K-ALPHA EMISSION ACROSS THE K EDGE: COMMENTS IN THE MARGIN

The annotated passage

For a step continuum of empty states, the K-alpha photons emitted per unit energy ω2 under light of photon energy ω1 follow

S(ω2) = C (ω2/ω1) θ(ω1 − E_L − ω2) / [(E_K − E_L − ω2)² + Γ²/4].

With the factor ω2/ω1 held constant, the total yield relative to its limit far above the edge is

Y = 1/2 + arctan[2(ω1 − E_K)/Γ]/π.

[1] "step continuum"
Here ħ = 1, so ω1 and ω2 are energies. E_K is the energy that lifts a 1s electron to the lowest empty level, and E_L does the same for a single 2p level. The lifted electron sits at ε ≥ 0 above the lowest empty level. The density of empty states and the momentum matrix elements are taken as constant, the resonant term alone is kept, and the final state is sharp. Γ is the full width of the K-hole state, the same for every ε.

[2] "(E_K − E_L − ω2)²": where did ε and ω1 go?
The intermediate state has energy E_K + ε, so its denominator is (E_K + ε − ω1)² + Γ²/4. The electron is assumed to keep its level ε while the hole moves from 1s to 2p. Each final state is then reached through one intermediate state, and no interference sum remains. Energy conservation fixes ε = ω1 − ω2 − E_L. Inserting this cancels ω1 in the denominator. It survives in the step, which expresses ε ≥ 0, and in the prefactor.

[3] "held constant"
The factor ω2/ω1 belongs to a count of photons with momentum matrix elements. From here on it is replaced by a constant g = (E_K − E_L)/E_K. To see what this costs, take a model metal with assumed values E_K = 9000 eV, E_L = 950 eV and Γ = 1.5 eV, lit at ω1 = 8994 eV. Integrating S from ω2 = 0 with the full factor gives 0.995 times the area found with g and a lower limit of −∞.

[4] "arctan"
Let Δ = ω1 − E_K be the detuning and u = ω2 − (E_K − E_L) the distance from the fluorescence energy. The step then demands u ≤ Δ, and the area is

A = C g ∫ du/(u² + Γ²/4), from −∞ to Δ, = C g (2π/Γ) Y.

The factor 2π/Γ is lost when the yield is normalised, and comment [8] needs it back.

[5] "Raman" and "fluorescence"
For Δ < 0 the integrand rises up to the cut-off, so the peak lies at ω2 = ω1 − E_L and moves with ω1. For Δ ≥ 0 the maximum u = 0 is allowed, so the peak stays at E_K − E_L.

THE QUESTION OF RESPONSE

Start the model metal in one of two states: below the edge at ω1 = 8994 eV (Δ = -6.0 eV), or above it at ω1 = 9060 eV (Δ = 60.0 eV). Change one quantity and hold the rest, including C and g. Which way do peak, width and area move, and how far?

[6] Change: ω1 is lowered by a further 6 eV from the state below the edge

Reasoning. The peak follows the cut-off down by the full step. For |Δ| ≫ Γ the allowed tail is 1/u², whose area beyond |Δ| is 1/|Δ|. Doubling the detuning should therefore halve the area. The tail falls to half its height over a distance (√2 − 1)|Δ|, so the width should double.

Calculation. The peak moves from 8044.0 to 8038.0 eV. The area is multiplied by 0.502. Setting the intensity to half its cut-off value gives, for Δ ≤ 0,

w = √(2Δ² + Γ²/4) − |Δ|,

which grows from 2.52 to 4.99 eV.

The sign of the width response depends on the starting point. At Δ = 0 the width is Γ/2. Setting dw/d|Δ| = 0 gives |Δ| = Γ/(2√2), where w has its minimum, also Γ/(2√2), or 0.530 eV here. Lowering ω1 from the edge thus first narrows the line and then broadens it.

From the edge at the right, the width dips to its minimum at Δ = −0.530 eV and then climbs towards the tail estimate (√2 − 1)|Δ|, which misses the dip and goes to zero at the edge. The curves show w and this estimate against the detuning, with Γ held at 1.5 eV.

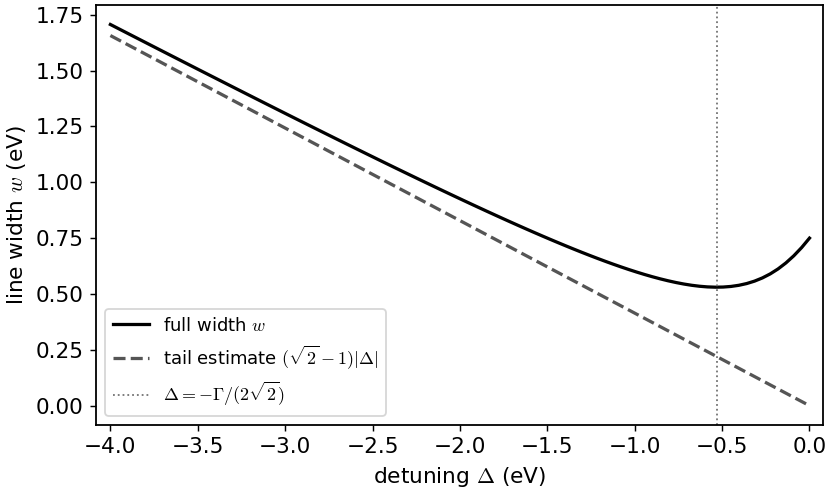

[7] Change: E_K is raised by 1 eV, with E_L fixed

Reasoning. Below the edge the peak position ω1 − E_L does not contain E_K, so the peak should stay. The detuning grows in magnitude, so the area should fall, nearly as 1/|Δ|. Above the edge the roles are exchanged: the peak E_K − E_L should rise by the full shift, while the area, already near its limit, should hardly respond.

Calculation. Below, the peak remains at 8044.0 eV and the area is multiplied by 0.858; the 1/|Δ| estimate gives 0.857. Above, the peak moves from 8050.0 to 8051.0 eV, and the area is multiplied by 0.99993. A shift of the K level alone is therefore read from the peak position above the edge and from the intensity below it.

[8] Change: Γ is doubled

Reasoning. It is tempting to say that a broader K level must feed the tail below the edge. But for |Δ| ≫ Γ the term Γ²/4 drops out of the denominator, so the area there should stay near C g/|Δ|. Above the edge the peak height scales as 1/Γ² and the width as Γ, so the area should halve.

Calculation. The area is multiplied by 0.985 below the edge and by 0.498 above it. The normalised yield Y below the edge is nevertheless multiplied by 1.97. Its rise comes from the smaller plateau by which it is divided: the tail itself has gained no photons.

[9] Change: the final state acquires a width Γ_L

Reasoning. The 2p hole now has a finite life, and energy conservation is spread over a normalised Lorentzian L of full width Γ_L:

S = C g ∫ dε L(Δ − u − ε) / [(ε − Δ)² + Γ²/4], from ε = 0 to ∞.

Integrating over u first turns L into 1, so the area should not change at all. Below the edge the vertical cut-off should soften. At the old cut-off, u = Δ, half of L falls on ε < 0, where there are no empty states, and the other half meets a denominator larger than before. The intensity there must drop to less than half. Far above the edge two complete Lorentzians are convolved, so their widths add, and at fixed area the height must fall by the factor Γ/(Γ + Γ_L).

Calculation. For an assumed Γ_L = 0.5 eV, the intensity at the old cut-off is multiplied by 0.427 in the state below the edge. Far above the edge the width grows from 1.5 to 2.00 eV and the height is multiplied by 0.750. Losing peak height here does not mean losing yield: Y keeps its arctangent, with Γ and not Γ + Γ_L inside.